# Response of a soliton in a dimerised chain

## Model

A row of vacancies in the chlorine layer on Cu(100) is modelled as a half-filled Hückel chain at zero temperature: one orbital per vacancy, mean spacing $a$, no electron repulsion, no coupling to the substrate. The matrix element between sites $n$ and $n+1$ is $-t_0+(-1)^n\Delta/2$, with $\Delta(x)$ taken at the bond centre.

Write the amplitudes as $(-1)^m u(x)$ on sites $2m$ and $(-1)^m v(x)$ on sites $2m+1$. For $|\Delta|\ll t_0$ and slowly varying $u,v$, first-order expansion gives the Takayama–Lin-Liu–Maki equations

$$Ev=Au,\qquad Eu=A^\dagger v,\qquad A=\gamma\,\partial_x+\Delta(x),\qquad \gamma=2t_0a .$$

Uniform $\Delta=\Delta_0>0$ gives bands $\pm\varepsilon_k$, with $\varepsilon_k=\sqrt{\Delta_0^2+\gamma^2k^2}$. A wall $\Delta=\Delta_0\tanh(x/w)$ adds a midgap state with $v=0$ and $Au=0$. It lies on the even sublattice, with normalised density

$$\rho(x)=\rho(0)\,e^{-(2/\gamma)\int_0^x\Delta\,dx'}=\rho(0)\,\mathrm{sech}^{2\nu}\frac{x}{w},\qquad \nu=\frac{w}{\xi},\qquad \xi=\frac{2t_0a}{\Delta_0}.\tag{1}$$

## The self-consistent wall

Let a static lattice adjust $\Delta$ at the elastic cost $\int\Delta^2dx/(2\pi\lambda\gamma)$, so that $1/\lambda$ measures stiffness. Cut the bands off at $\gamma|k|=W\gg\Delta_0$. For $w=\xi$, the midgap density is $\rho=\mathrm{sech}^2(x/\xi)/(2\xi)$ and the valence states are

$$v=\frac{e^{ikx}}{\sqrt2},\qquad u=-\frac{\Delta(x)-i\gamma k}{\varepsilon_k}\,v .$$

**Stationarity.** Each has bond order $2\,\mathrm{Re}(u^*v)=-\Delta(x)/\varepsilon_k$; the midgap state has none. Varying the total energy, with both spins counted, gives

$$\frac{\Delta(x)}{\pi\lambda\gamma}=2\int\frac{dk}{2\pi}\frac{\Delta(x)}{\varepsilon_k}\quad\Rightarrow\quad \Delta_0=\frac{W}{\sinh(1/2\lambda)}\simeq2We^{-1/(2\lambda)}.\tag{2}$$

The profile cancels, leaving the gap equation of the uniform chain: the wall with $w=\xi$ is self-consistent.

**Charge and spin.** A valence state has density $1-\Delta_0^2\,\mathrm{sech}^2(x/\xi)/(2\varepsilon_k^2)$. Integration over $dk/2\pi$ with $W\to\infty$ leaves a deficit $\rho/2$ per spin. With one midgap electron the wall is therefore neutral with spin 1/2. With none or two it has charge $+e$ or $-e$ and spin 0.

**Creation energy.** Integration over $x$ instead shows that $\Delta_0^2\xi\,dk/(2\pi\varepsilon_k^2)$ valence states per spin are lost in $dk$. This costs $\Delta_0/(\pi\lambda)$, which cancels the elastic change $-\Delta_0/(\pi\lambda)$. The loss inside the cutoff totals $\arctan(W/\Delta_0)/\pi$. But the number of states is conserved and the spectrum is symmetric, so the valence band must lose 1/2. The remainder, $\Delta_0/(\pi W)$ per spin, leaves at energy $-W$. Hence

$$E_s=\frac{2\Delta_0}{\pi}.$$

## Question

In the vacancy model the positions impose $\Delta(x)$, so $w$ is an independent parameter. Assume $t_0=$ 100 meV, $a=$ 1 nm and $\Delta_0=$ 25 meV; all results belong to this model. Start from $w=\xi=$ 8 nm. How do the peak density $\rho(0)$ and the levels respond to each change, the other inputs being fixed?

- (a) Double $\Delta_0$.
- (b) Double $t_0$.
- (c) Double $w$.
- (d) Add site energies $+V$ on even and $-V$ on odd sites, with $V=$ 10 meV.
- (e) Let the wall relax, with an assumed $\lambda=$ 0.2 and the $W$ that reproduces $\Delta_0$. Then multiply the stiffness by $f=$ 1.1.

## Reasoning

**Signs, (a)–(c).** By (1), raising $|\Delta|/\gamma$ everywhere makes the density fall off faster, so normalisation raises its peak. Thus (a) raises $\rho(0)$, while (b) and (c) lower it.

**Sizes.** A narrow wall gives $\rho=e^{-2|x|/\xi}/\xi$. A wide wall has $\Delta\simeq\Delta_0x/w$ across the state, giving a Gaussian with $\rho(0)=1/\sqrt{\pi w\xi}$. Expect factors between these limits: $\sqrt2$ to 2 for (a), 1/2 to $1/\sqrt2$ for (b), $1/\sqrt2$ to 1 for (c).

**Further levels.** These obey

$$E^2v=AA^\dagger v=\left[-\gamma^2\partial_x^2+\Delta_0^2-\frac{\gamma^2}{w^2}\,\nu(\nu-1)\,\mathrm{sech}^2\frac{x}{w}\right]v.\tag{3}$$

The last term is a well for $\nu>1$ and a barrier for $\nu<1$. Changes (a) and (c) therefore bind extra levels; (b) binds none.

**(d)** The state occupies even sites, so it rises by $V$ with unchanged shape.

**(e)** Dimerisation becomes dearer: $\Delta_0$, $E_s$ and $\rho(0)$ fall, and $\xi$ grows. By (2), a small relative change in stiffness is amplified by $1/(2\lambda)=$ 2.5.

## Calculation

Normalising (1), and inserting the nodeless solution $v=\mathrm{sech}^{\nu-1}(x/w)$ into (3), gives

$$\rho(0)=\frac{\Gamma(\nu+\tfrac12)}{\sqrt\pi\,\Gamma(\nu)\,w},\qquad E_1=\pm\Delta_0\frac{\sqrt{2\nu-1}}{\nu}\quad(\nu>1).$$

In (d) the added term anticommutes with the original Hamiltonian, so the band edges move to $\pm\sqrt{\Delta_0^2+V^2}$.

| Case | $\nu$ | $\rho(0)$ (nm⁻¹) | Factor | Wall level (meV) | Next level up (meV) |
|---|---|---|---|---|---|
| start | 1 | 0.0625 | 1 | 0 | 25.0, band edge |
| (a) | 2 | 0.0938 | 1.50 | 0 | 43.3, bound |
| (b) | 1/2 | 0.0398 | 0.637 | 0 | 25.0, band edge |
| (c) | 2 | 0.0469 | 0.750 | 0 | 21.7, bound |
| (d) | 1 | 0.0625 | 1 | 10.0 | 26.9, band edge |

The factors for (a)–(c), namely 3/2, $2/\pi$ and 3/4, lie in the predicted ranges. These changes preserve the symmetry $v\to-v$, $E\to-E$. Since the number of states is conserved, the negative-energy states, including the filled bound level in (a) and (c), together fall short of the uniform valence band by half a state per spin. The charge and spin assignments therefore stand.

The plot below shows the scaled peak density $\xi\rho(0)$, which depends only on $\nu$, together with its narrow-wall limit 1 and its wide-wall limit $1/\sqrt{\pi\nu}$. The marked cases lie in the crossover, where neither limit is accurate. Cases (a) and (c) share $\nu=2$ and $\xi\rho(0)=3/8$, but (a) also halves $\xi$, so its peak density is twice that of (c).

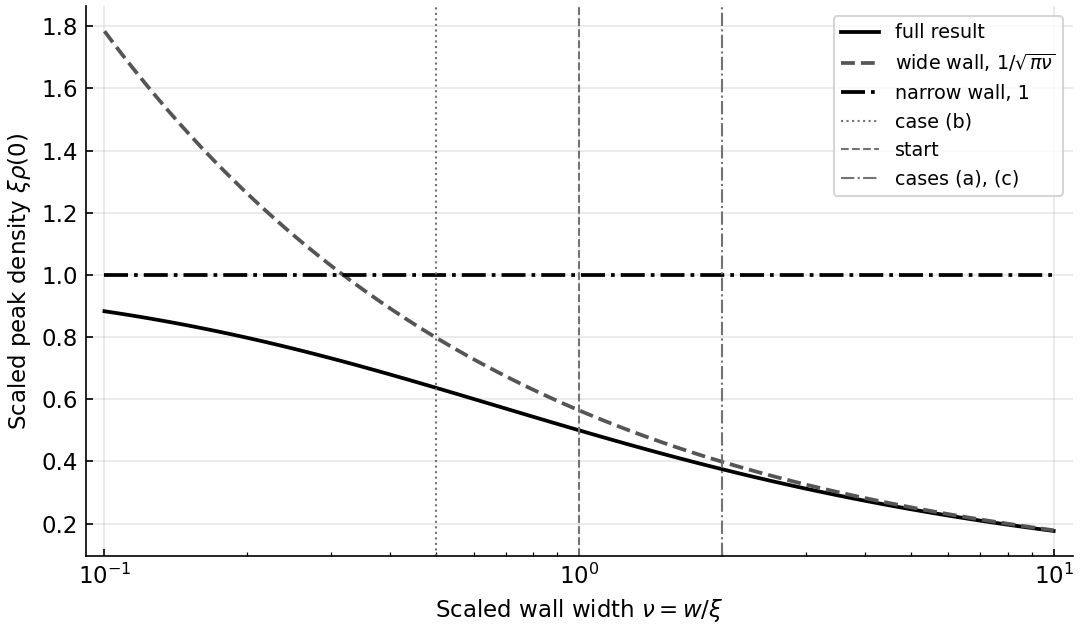

In (e), equation (2) multiplies $\Delta_0$ by $e^{-(f-1)/(2\lambda)}=$ 0.779. The width grows from 8 to 10.3 nm, and $E_s$ falls from 15.9 to 12.4 meV. The peak density drops to 0.0487 nm⁻¹. It is proportional to $\Delta_0$ because the relaxed wall keeps $\nu=1$, whereas the fixed wall of (a) gains a factor 3/2 when $\Delta_0$ doubles.